# Finding the mobility null of a source-feedback pixel from two current readings

## 1. The pixel and the data

In a source-feedback pixel the drive thin-film transistor (TFT) charges its own source node for a time $t$ before light emission begins. The model rests on three premises.

1. The drive TFT is an n-channel polysilicon device in saturation, with $I=\tfrac12ku^2$. Here $u=V_{GS}-V_T>0$ is the overdrive and $k=\mu C_{\rm ox}W/L$, with effective mobility $\mu$, gate capacitance per area $C_{\rm ox}$, channel width $W$ and length $L$. Neither $k$ nor the threshold $V_T$ depends on bias or time.
2. During feedback the gate and drain are held at fixed potentials with $V_D\ge V_G-V_T$, which maintains saturation as the source rises. The light emitter is off and nothing leaks, so the whole current charges a constant capacitance $C$ between the source node and fixed potentials.
3. At time $t$ the gate is released and a storage capacitor holds $V_{GS}$ unchanged. The TFT stays saturated, so the emission current equals the current reached at $t$.

The assumed parameters of the model pixel are $C=$ 1.0 pF, $C_{\rm ox}=$ 35 nF/cm², $W=$ 4 µm and $L=$ 40 µm. The value of $C$ is common to all pixels and has an assumed relative standard uncertainty of 2 %. The other three parameters and all times are taken as free of error.

Five pixels are each run twice from the same starting state. One run skips the feedback and gives $I_0$. The other applies feedback for $\tau=$ 8.0 µs and gives $I_\tau$. The readings below are made for this exercise and rounded as data are. Each has an independent relative standard error $\sigma=$ 0.5 %, rounding included.

| Pixel | $I_0$ (nA) | $I_\tau$ (nA) |
|---|---|---|
| 1 | 1185 | 68.4 |
| 2 | 1443 | 61.0 |
| 3 | 1263 | 66.5 |
| 4 | 1052 | 72.3 |
| 5 | 1358 | 63.9 |

The unknowns are each pixel's $k$, its initial overdrive $u_0$, and the feedback time at which its current is insensitive to $k$.

> **Predict.** Pixel 2 has the largest current without feedback and the smallest with it. In fact the whole ranking reverses. Can differences in mobility alone do this?

## 2. The forward model

With the gate fixed, each rise of the source lowers the overdrive by the same amount. Charge conservation gives

$$C\frac{du}{dt}=-\frac k2u^2 .$$

Hence $d(1/u)/dt=k/(2C)$, and integration from $u(0)=u_0$ yields

$$u=\frac{u_0}{1+x},\qquad I=\frac k2\,\frac{u_0^2}{(1+x)^2},\qquad x=\frac{ku_0t}{2C}. \tag{1}$$

A larger $k$ raises the prefactor of the current, but it also drains the overdrive faster. Since $x$ is proportional to both $k$ and $u_0$, the logarithmic sensitivities at fixed $t$ are

$$S_k=\frac{\partial\ln I}{\partial\ln k}=\frac{1-x}{1+x},\qquad S_u=\frac{\partial\ln I}{\partial\ln u_0}=\frac{2}{1+x}. \tag{2}$$

The sensitivity $S_k$ falls from $+1$ at $x=0$ toward $-1$ at large $x$. At equal $u_0$, the pixel of highest mobility therefore carries the most current at the start and the least after long feedback. Mobility alone can reverse the ranking.

> **Predict.** At what time does $S_k$ vanish, and what fraction of the initial current is left then? Will a pixel whose $k$ is slightly too large be brighter or dimmer at that time?

## 3. The null

By (2), $S_k=0$ at $x=1$, that is, at

$$t_*=\frac{2C}{ku_0},\qquad I(t_*)=\frac{ku_0^2}{8}=\frac{I_0}{4}. \tag{3}$$

The overdrive has halved and the current has fallen to one quarter.

Now run a second pixel with the same $u_0$, but with gain $k(1+d)$ where $d>-1$, for this same time. Its prefactor is larger by the factor $1+d$, and its $x$ equals $1+d$. The ratio of the two currents is

$$\frac{4(1+d)}{(2+d)^2}=1-\frac{d^2}{(2+d)^2}=1-\frac{d^2}{4}+\frac{d^3}{4}+O(d^4). \tag{4}$$

The term linear in $d$ is absent, and the leading residual is $-d^2/4$. The middle form shows that the second pixel carries less current for either sign of $d$. At the null, the current is at its maximum as a function of $k$.

> **Predict.** Which power of the current is a linear function of time? Of the three quantities $t_*$, $u_0$ and $k$, which can be found without knowing $C$?

## 4. Inverting the readings

Because $x=t/t_*$, equation (1) can be written as

$$I^{-1/2}=I_0^{-1/2}\left(1+\frac{t}{t_*}\right). \tag{5}$$

This is a straight line in $t$, and two readings fix it. Define $r=\sqrt{I_0/I_\tau}$, so that $r=1+\tau/t_*$. Multiplying $I_0=ku_0^2/2$ by $t_*=2C/(ku_0)$ gives $I_0t_*=Cu_0$. The inversion is therefore

$$t_*=\frac{\tau}{r-1},\qquad u_0=\frac{I_0t_*}{C},\qquad k=\frac{2C^2}{I_0t_*^2}. \tag{6}$$

Any pair of readings with $I_0>I_\tau>0$ gives one positive solution. The null time needs no value of $C$, whereas $u_0$ and $k$ do. The mobility follows from $\mu=kL/(WC_{\rm ox})$.

| Pixel | $t_*$ (µs) | $u_0$ (V) | $k$ (nA/V²) | $\mu$ (cm²/(V s)) |
|---|---|---|---|---|
| 1 | 2.53 | 2.998 | 264 | 75.3 |
| 2 | 2.07 | 2.988 | 323 | 92.4 |
| 3 | 2.38 | 3.009 | 279 | 79.7 |
| 4 | 2.84 | 2.990 | 235 | 67.2 |
| 5 | 2.22 | 3.009 | 300 | 85.7 |

These values belong to the model pixel with its assumed capacitances and dimensions. Every $t_*$ is shorter than $\tau$, so all five delayed readings lie beyond the null. Pixel 3 has the median $k$ and serves as the reference from here on.

> **Predict.** Suppose $I_\tau$ reads too high. Is the inferred $k$ too high or too low? Would a much shorter $\tau$ make the error better or worse?

## 5. How the errors carry through

Let $\varepsilon_0$, $\varepsilon_\tau$ and $\varepsilon_C$ be the relative errors of $I_0$, $I_\tau$ and $C$, and work to first order in them. The definition of $r$ gives $\delta r/r=(\varepsilon_0-\varepsilon_\tau)/2$, and (6) gives $\delta t_*/t_*=-\delta r/(r-1)$. Introduce the amplification factor

$$g=\frac{r}{r-1}=1+\frac{t_*}{\tau}.$$

Taking logarithmic differentials of the three formulas in (6) then yields

$$\begin{aligned}
\frac{\delta t_*}{t_*}&=-\frac g2\,\varepsilon_0+\frac g2\,\varepsilon_\tau,\\
\frac{\delta u_0}{u_0}&=\left(1-\frac g2\right)\varepsilon_0+\frac g2\,\varepsilon_\tau-\varepsilon_C,\\
\frac{\delta k}{k}&=(g-1)\,\varepsilon_0-g\,\varepsilon_\tau+2\varepsilon_C .
\end{aligned} \tag{7}$$

A high $I_\tau$ makes the inferred $k$ too low, because it mimics a slower decay from the same initial current.

Independent errors add in quadrature. The two readings contribute the relative standard errors

$$\sigma_t=\frac{g\,\sigma}{\sqrt2},\qquad \sigma_u=\sigma\sqrt{\left(1-\frac g2\right)^2+\frac{g^2}{4}},\qquad \sigma_k=\sigma\sqrt{(g-1)^2+g^2}. \tag{8}$$

For pixel 3, $g=$ 1.30. This gives $\sigma_t=$ 0.46 %, $\sigma_u=$ 0.37 % and $\sigma_k=$ 0.67 %.

A shorter delay is worse. With $\tau=t_*/10$, the factor $g$ would be 11 and $\sigma_k$ would be 7.4 %. In the opposite limit of long delay, $g\to1$ and $\sigma_k\to\sigma$.

The capacitance adds an independent contribution, so the relative uncertainty of the mobility is $\sqrt{\sigma_k^2+4\sigma_C^2}$, where $\sigma_C$ is that of $C$. For pixel 3 the result is $\mu=$ 79.7 ± 3.2 cm²/(V s), dominated by the capacitance term. An error in $C$ scales all five values of $k$ by one factor, so it cancels from their ratios.

> **Predict.** Since $t_*=2C/(ku_0)$, it may seem that $\sigma_t^2=\sigma_k^2+\sigma_u^2$. Why does this disagree with (8)?

The estimates of $k$ and $u_0$ come from the same two readings, so their errors are correlated. By (7), the covariance of their relative reading errors is

$$\mathrm{cov}=\sigma^2\left[(g-1)\left(1-\frac g2\right)-\frac{g^2}{2}\right].$$

For pixel 3 the correlation coefficient $\mathrm{cov}/(\sigma_k\sigma_u)$ is −0.75. Including it gives $\sigma_k^2+\sigma_u^2+2\,\mathrm{cov}=g^2\sigma^2/2$, in agreement with (8). Omitting it would overstate $\sigma_t$ as 0.76 %.

> **Predict.** The table shows scatter in both $u_0$ and $k$. Which scatter exceeds what the reading errors produce, and what does it imply about the grains?

## 6. From pixel spread to grain spread

Use sample standard deviations with divisor $n-1$ for the $n=5$ pixels, and let the errors of pixel 3 stand for all five. The relative scatter of $u_0$ is 0.34 %, below $\sigma_u$, so the data are consistent with one common overdrive. The relative scatter of $k$ is 12.0 %, more than ten times $\sigma_k$. The reading errors do not account for it.

Model the channel as $N$ grains in series, each spanning the full width. The grains share one threshold, and their boundaries add no resistance. With an assumed grain length $\ell=$ 4 µm, there are $N=L/\ell=$ 10 grains.

Let $V(z)$ be the channel potential relative to the source at position $z$. The gradual-channel relation is $I\,dz/\mu(z)=WC_{\rm ox}(u-V)\,dV$. Integrating from the source ($V=0$) to pinch-off ($V=u$) returns the square law, with

$$\frac1\mu=\frac1N\sum_{i=1}^N\frac1{\mu_i}.$$

Take the grain mobilities $\mu_i$ to be independent and identically distributed, and let $s_g$ be the relative standard deviation of $1/\mu_i$. The relative standard deviation of $1/k$ is then $s_g/\sqrt N$. Reading errors add $\sigma_k^2$ to its square, so an observed relative scatter $s$ of $1/k$ gives the estimate

$$s_g=\sqrt{N\,(s^2-\sigma_k^2)} .$$

The data give $s=$ 12.3 % and hence $s_g=$ 39 % for this grain model. If the five values of $1/k$ are treated as a normal sample, $s$ has a first-order relative standard error of $1/\sqrt{2(n-1)}$, or 35 % of its value. The small sample thus limits $s_g$ more than the current readings do.

> **Predict.** All five pixels now receive the null time of pixel 3. Use (4) to estimate the loss of current in pixel 4 before reading on.

## 7. Running all pixels at one null time

At $t=$ 2.38 µs the reference pixel carries 315.8 nA. In the table, $d$ is measured from the $k$ of pixel 3. The two residual columns give the effect of mobility at equal overdrive, and the last column is the prediction of (5) from each pixel's own readings.

| Pixel | $d$ (%) | $-d^2/4$ (%) | $-d^2/(2+d)^2$ (%) | Predicted $I$ (nA) |
|---|---|---|---|---|
| 1 | -5.5 | -0.08 | -0.08 | 314.3 |
| 2 | 15.9 | -0.63 | -0.54 | 312.0 |
| 4 | -15.7 | -0.61 | -0.72 | 311.4 |
| 5 | 7.5 | -0.14 | -0.13 | 315.4 |

The range of the five currents, relative to the current of pixel 3, falls from 31 % without feedback to a predicted 1.4 %. This exceeds the largest mobility residual because the last column also contains the scatter of the fitted overdrives. By (2), $S_u=1$ at the null, so a relative change in $u_0$ passes to the current undiminished. For the same reason, the predicted current of pixel 3 has the relative standard error $\sigma_u$.

The feedback time $t$ is varied in the plot, which shows the current that (5) predicts from each pixel's two readings, relative to the current $I_3$ of pixel 3 at the same time. The curves draw together near the null of pixel 3, $t_*=$ 2.38 µs, and then spread out in reverse order. Pixel 2, with the largest $k$, goes from the highest current to the lowest, while pixel 4, with the smallest $k$, does the opposite.

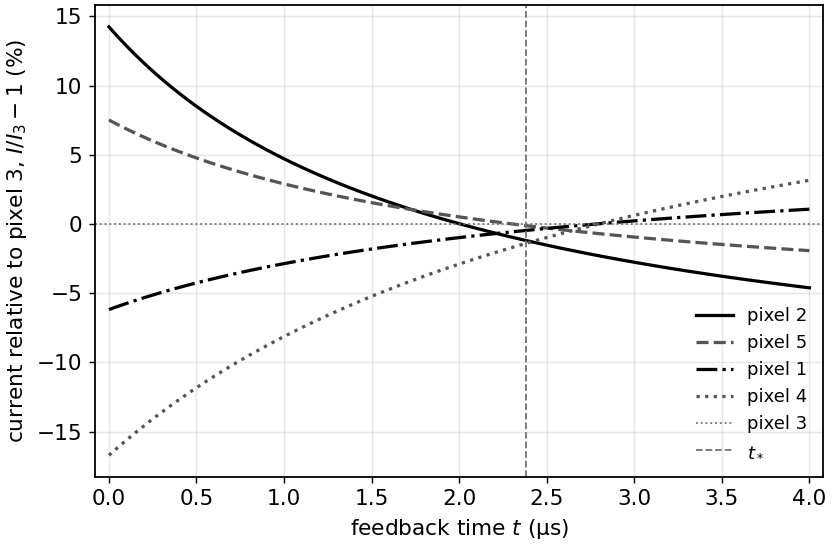

The chosen time is itself uncertain. If it equals $t_*(1+\theta)$, the current ratio in (4) becomes

$$\frac{(1+d)(2+\theta)^2}{\left[1+(1+\theta)(1+d)\right]^2}=1-\frac{d^2}{4}-\frac{\theta d}{2}+\dots$$

through second order in $d$ and $\theta$ together. The standard deviation of $\theta$ is $\sigma_t$. For pixel 4 the timing term therefore has a standard deviation $|d|\sigma_t/2=$ 0.036 %, less than a tenth of its mobility residual.

The null belongs to one overdrive. If the time is kept and $u_0$ is halved, then $x=1/2$ and (2) gives $S_k=1/3$.

> **Predict.** Suppose $u_0$ is known and equal for all pixels. Could a single reading at the reference null time recover a pixel's mobility?

## 8. What a reading at the null cannot tell

Let the reading fall short of the reference current by the fraction $y$, with $0<y<1$. Equation (4) gives $d/(2+d)=\pm\sqrt y$, so

$$d_\pm=\frac{\pm2\sqrt y}{1\mp\sqrt y},\qquad (1+d_+)(1+d_-)=1 .$$

There are two solutions: a mobility higher by some factor and one lower by the same factor give the same current. Near the null, the inferred $d$ also varies as the square root of the shortfall.

Setting $y=\sigma$ shows that every $d$ from -13.2 % to 15.2 % gives a current within one standard error of the reference value. The two readings on either side of the null, at $0$ and $\tau$, determine the reference pixel's $k$ to 0.67 % for a given $C$, and locate its null time to 0.46 % without any value of $C$.